# Self-cooling and dose droop of an evaporating bubbler

A carrier gas that bubbles through a liquid dopant source leaves loaded with vapour. The vapour takes its heat of vaporisation from the liquid, so the liquid settles below the bath temperature and delivers less than it would at the bath temperature. The cooling, the fall in delivery rate and the resulting loss of dose follow from one energy balance.

## Premises and conventions

The liquid has the uniform temperature $T$, the bath has the fixed temperature $T_b$, and the cooling is counted positive:
$$\theta = T_b - T .$$

The premises are:

1. Carrier gas enters at the molar rate $G$ and at temperature $T_b$. It does not dissolve. It leaves at the liquid temperature $T$, saturated with vapour, and no vapour condenses on the way out.
2. The total pressure $P$ is constant and the same throughout the bubbler. Carrier and vapour form an ideal gas mixture. The saturation pressure $p(T)$ is that of the pure liquid, with $p(T_b)<P$.
3. The molar heat of vaporisation $L$ is constant, and the molar volume of the liquid is neglected against that of the vapour.
4. Heat flows from the bath through the vessel wall at the rate $K(T_b-T)$, with constant $K$. The carrier has the constant molar heat capacity $c_g$ at constant pressure.
5. The heat stored in the gas, and the kinetic and potential energies of the flows, are neglected. The heat capacity $C$ of the liquid and of the vessel parts that share its temperature is treated as constant during a run.

The delivery $n(T)$ is the molar rate at which vapour leaves. Its isothermal value is $n_0=n(T_b)$, and its logarithmic slope at the bath temperature is
$$b=\left.\frac{d\ln n}{dT}\right|_{T_b}.$$
The dose is the amount of vapour delivered during a run, in moles.

## Delivery as a function of temperature

In an ideal mixture the molar flows stand in the ratio of the partial pressures. The vapour has partial pressure $p$ and the carrier has $P-p$, so
$$n(T)=G\,\frac{p(T)}{P-p(T)} . \tag{1}$$

The Clapeyron equation, with the liquid volume neglected and the vapour volume equal to $RT/p$ per mole, gives
$$\frac{1}{p}\frac{dp}{dT}=\frac{L}{RT^2}. \tag{2}$$
For constant $L$ this integrates to
$$p(T)=p(T_b)\exp\!\left[-\frac{L}{R}\left(\frac1T-\frac1{T_b}\right)\right]. \tag{3}$$

The logarithm of (1) is $\ln G+\ln p-\ln(P-p)$. Its derivative is
$$\frac{d\ln n}{dT}=\frac{dp}{dT}\left(\frac1p+\frac1{P-p}\right)=\frac{1}{p}\frac{dp}{dT}\,\frac{P}{P-p}.$$
With (2), and with $y=p(T_b)/P$, the slope at the bath temperature becomes
$$b=\frac{L}{RT_b^2}\,\frac{1}{1-y}. \tag{4}$$
The factor $1/(1-y)$ exceeds 1 because a rise of $p$ also lowers the partial pressure of the carrier.

## Energy balance

Let the liquid contain $M$ moles with molar enthalpy $h_l(T)$, and let the vessel parts at temperature $T$ have enthalpy $E_w(T)$. Write $h_v$ and $h_g$ for the molar enthalpies of vapour and carrier. In an ideal mixture these depend on temperature alone. At constant pressure, the enthalpy of the region changes by the heat received and by the enthalpy carried in and out:
$$\frac{d}{dt}\left[M h_l(T)+E_w(T)\right]=K(T_b-T)+G\left[h_g(T_b)-h_g(T)\right]-n\,h_v(T).$$

Evaporation gives $dM/dt=-n$. The left side is therefore
$$-n h_l+C\frac{dT}{dt},\qquad C=M\frac{dh_l}{dT}+\frac{dE_w}{dT}.$$
The carrier term equals $Gc_g(T_b-T)$. Moving $-nh_l$ to the right and using $L=h_v-h_l$ yields
$$C\frac{dT}{dt}=H(T_b-T)-L\,n(T),\qquad H=K+Gc_g. \tag{5}$$
The incoming carrier thus acts as an additional heat conductance $Gc_g$ to the bath. In terms of the cooling, (5) reads
$$C\frac{d\theta}{dt}=L\,n(T_b-\theta)-H\theta . \tag{6}$$

## Steady cooling

In the steady state the heat supplied equals the heat of vaporisation:
$$H\theta_s=L\,n(T_b-\theta_s). \tag{7}$$
Suppose $Ln_0/H<T_b$, so that the temperatures considered below are positive. The left side of (7) increases with $\theta_s$, while the right side decreases because $n$ increases with temperature. At $\theta_s=0$ the right side is the larger. At $\theta_s=Ln_0/H$ the left side is $Ln_0$ and the right side is smaller. Hence there is one steady state, and it lies between these two values.

For small cooling, the expansion of the delivery about $T_b$ to first order is
$$n(T_b-\theta)\simeq n_0(1-b\theta). \tag{8}$$
Inserted in (7), it gives $H\theta_1=Ln_0(1-b\theta_1)$, where $\theta_1$ denotes the solution of the linearised balance. Collecting the terms in $\theta_1$ gives
$$\boxed{\theta_1=\frac{Ln_0}{H+Ln_0b}} \tag{9}$$
The corresponding fractional fall in delivery is
$$\boxed{\frac{n_0-n}{n_0}\simeq b\theta_1=\frac{x}{1+x},\qquad x=\frac{Ln_0b}{H}} \tag{10}$$

Without the temperature dependence of the delivery, the cooling would be $Ln_0/H$. The feedback divides this value by $1+x$: a cooler liquid evaporates less and so draws less heat.

The carrier flow enters both $n_0$ and $H$. With $r=y/(1-y)$, equation (1) gives $n_0=rG$, and therefore
$$x=\frac{LbrG}{K+Gc_g},\qquad \frac{dx}{dG}=\frac{LbrK}{(K+Gc_g)^2}>0 .$$
At fixed bath temperature and pressure, a larger carrier flow increases the fractional fall (10).

## The next order

The size of the error in (9) and (10) follows from the second derivative of the delivery. Define $\kappa=n''(T_b)/n_0$. Since $n'=n\,(d\ln n/dT)$, a second differentiation gives $\kappa=b^2+b'$, where $b'$ is the temperature derivative of $d\ln n/dT$ at $T_b$. Equation (2) gives $dy/dT=yL/(RT^2)=y(1-y)b$, so differentiation of (4) as a function of temperature yields
$$b'=-\frac{2b}{T_b}+\frac{b}{1-y}\frac{dy}{dT}=-\frac{2b}{T_b}+yb^2 .$$
Thus
$$\kappa=(1+y)b^2-\frac{2b}{T_b}. \tag{11}$$

With the quadratic term retained, (7) becomes
$$(H+Ln_0b)\,\theta_s=Ln_0\left[1+\tfrac12\kappa\theta_s^2+O(\theta_s^3)\right].$$
Division by $H+Ln_0b$ shows that $\theta_s$ differs from $\theta_1$ first at third order. Replacing $\theta_s^2$ by $\theta_1^2$ in the bracket therefore keeps the stated order:
$$\theta_s=\theta_1\left[1+\tfrac12\kappa\theta_1^2+O(\theta_1^3)\right]. \tag{12}$$
This expansion holds for $Ln_0/H\to0$ at fixed $T_b$ and $y$.

By (7), the steady delivery satisfies $n/n_0=H\theta_s/(Ln_0)$. By (9), $H\theta_1/(Ln_0)=1-b\theta_1$. The fractional fall is consequently
$$\frac{n_0-n}{n_0}=1-(1-b\theta_1)\left[1+\tfrac12\kappa\theta_1^2+O(\theta_1^3)\right]. \tag{13}$$
Its leading term is $b\theta_1$, in agreement with (10), and its first correction is $-\tfrac12\kappa\theta_1^2$.

## Droop during a run

Let the carrier flow start at $t=0$ with the liquid at the bath temperature, so that $\theta(0)=0$. With (8), equation (6) becomes linear:
$$C\frac{d\theta}{dt}=Ln_0-(H+Ln_0b)\theta .$$
Its solution with the stated initial value is
$$\theta(t)=\theta_1\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{C}{H+Ln_0b}. \tag{14}$$
The delivery starts at $n_0$ and relaxes to $n_0(1-b\theta_1)$ with time constant $\tau$. The dose after time $t$ is
$$\int_0^t n\,dt'=n_0\left\{t-b\theta_1\left[t-\tau\left(1-e^{-t/\tau}\right)\right]\right\}.$$

The dose droop $D(t)$ is the fraction by which this falls short of the isothermal dose $n_0t$:
$$\boxed{D(t)=b\theta_1\left[1-\frac{\tau}{t}\left(1-e^{-t/\tau}\right)\right]} \tag{15}$$
For $t\gg\tau$ it tends to the steady fall $b\theta_1$. For $t\ll\tau$, the expansion $1-e^{-t/\tau}\simeq t/\tau-t^2/(2\tau^2)$ gives
$$D(t)\simeq\frac{b\theta_1t}{2\tau}=\frac{bLn_0t}{2C},$$
because $\theta_1/\tau=Ln_0/C$. To this order the early droop depends on the heat capacity of the filled bubbler and not on its conductance to the bath.

## Numerical illustration: a POCl₃ bubbler at 1 slm nitrogen

Consider a model liquid in the role of POCl₃, held in a quartz bubbler. The values called assumed define this model, and the results belong to it. One slm here means 1000 cm³ of ideal gas in 60 s, with the volume referred to 273.15 K and 101325 Pa. The nitrogen is modelled as an ideal gas of rigid diatomic molecules with classical rotation, so $c_g=7R/2$.

| Quantity | Value | Status |
|---|---:|---|
| Bath temperature $T_b$ | 295 K | given |
| Total pressure $P$ | 101325 Pa | given |
| Run time $t$ | 1200 s | given |
| Vapour pressure $p(T_b)$ | 4 kPa | assumed |
| Heat of vaporisation $L$ | 40 kJ/mol | assumed |
| Wall conductance $K$ | 0.5 W/K | assumed |
| Heat capacity $C$ | 300 J/K | assumed |

**Delivery.** The carrier flow is $G=$ 0.744 mmol/s. Equation (1) gives the isothermal delivery $n_0=$ 30.6 µmol/s, which would draw the heat $Ln_0=$ 1.22 W per unit time. Equation (4) gives $b=$ 0.0576 K⁻¹.

**Steady cooling.** The total conductance is $H=K+Gc_g=$ 0.522 W/K. The uncorrected cooling $Ln_0/H$ would be 2.34 K. With the feedback, (9) gives
$$\theta_1=$$
2.06 K, and (10) gives a fall in delivery of 11.9 %.

**Check against the full balance.** A numerical solution of (7), with (1) and (3) and without linearisation, gives a cooling of 2.08 K and a fall of 11.3 %. The second-order expressions (12) and (13), with their remainders dropped, give 2.08 K and 11.3 %.

**Dose.** The time constant (14) is $\tau=$ 507 s. Over the run, (15) gives a dose droop of 7.34 %. The delivered dose is 34.0 mmol, compared with 36.7 mmol for a liquid held at the bath temperature.

The plot below shows how far the delivery and the accumulated dose fall short of their isothermal values, from (14) and (15), with the carrier flow and all values of the table except the run time held fixed. At the end of the run the delivery has fallen by 10.8 %, while the dose droop is only 7.34 %. The dose lags because it averages over the early part of the run, when the liquid was still warmer.

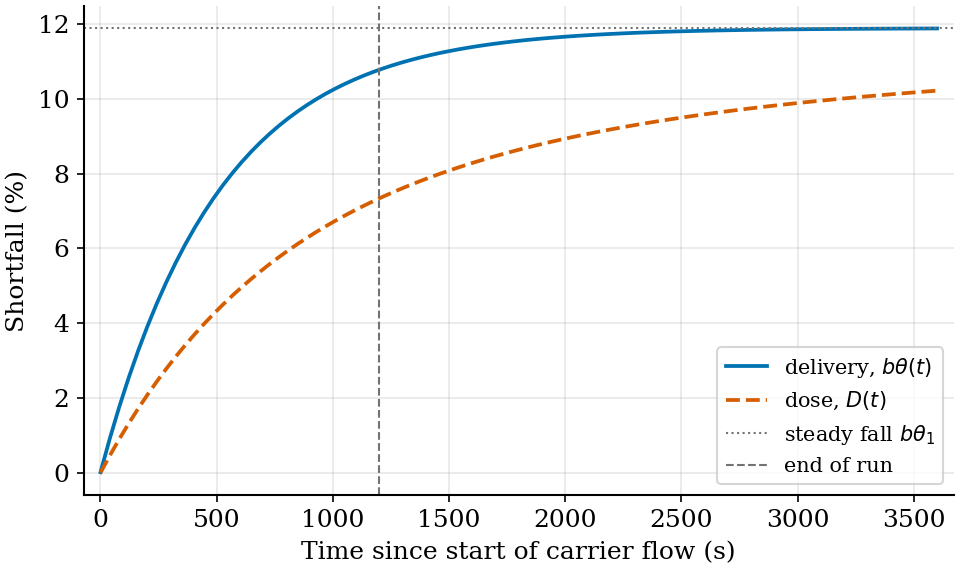

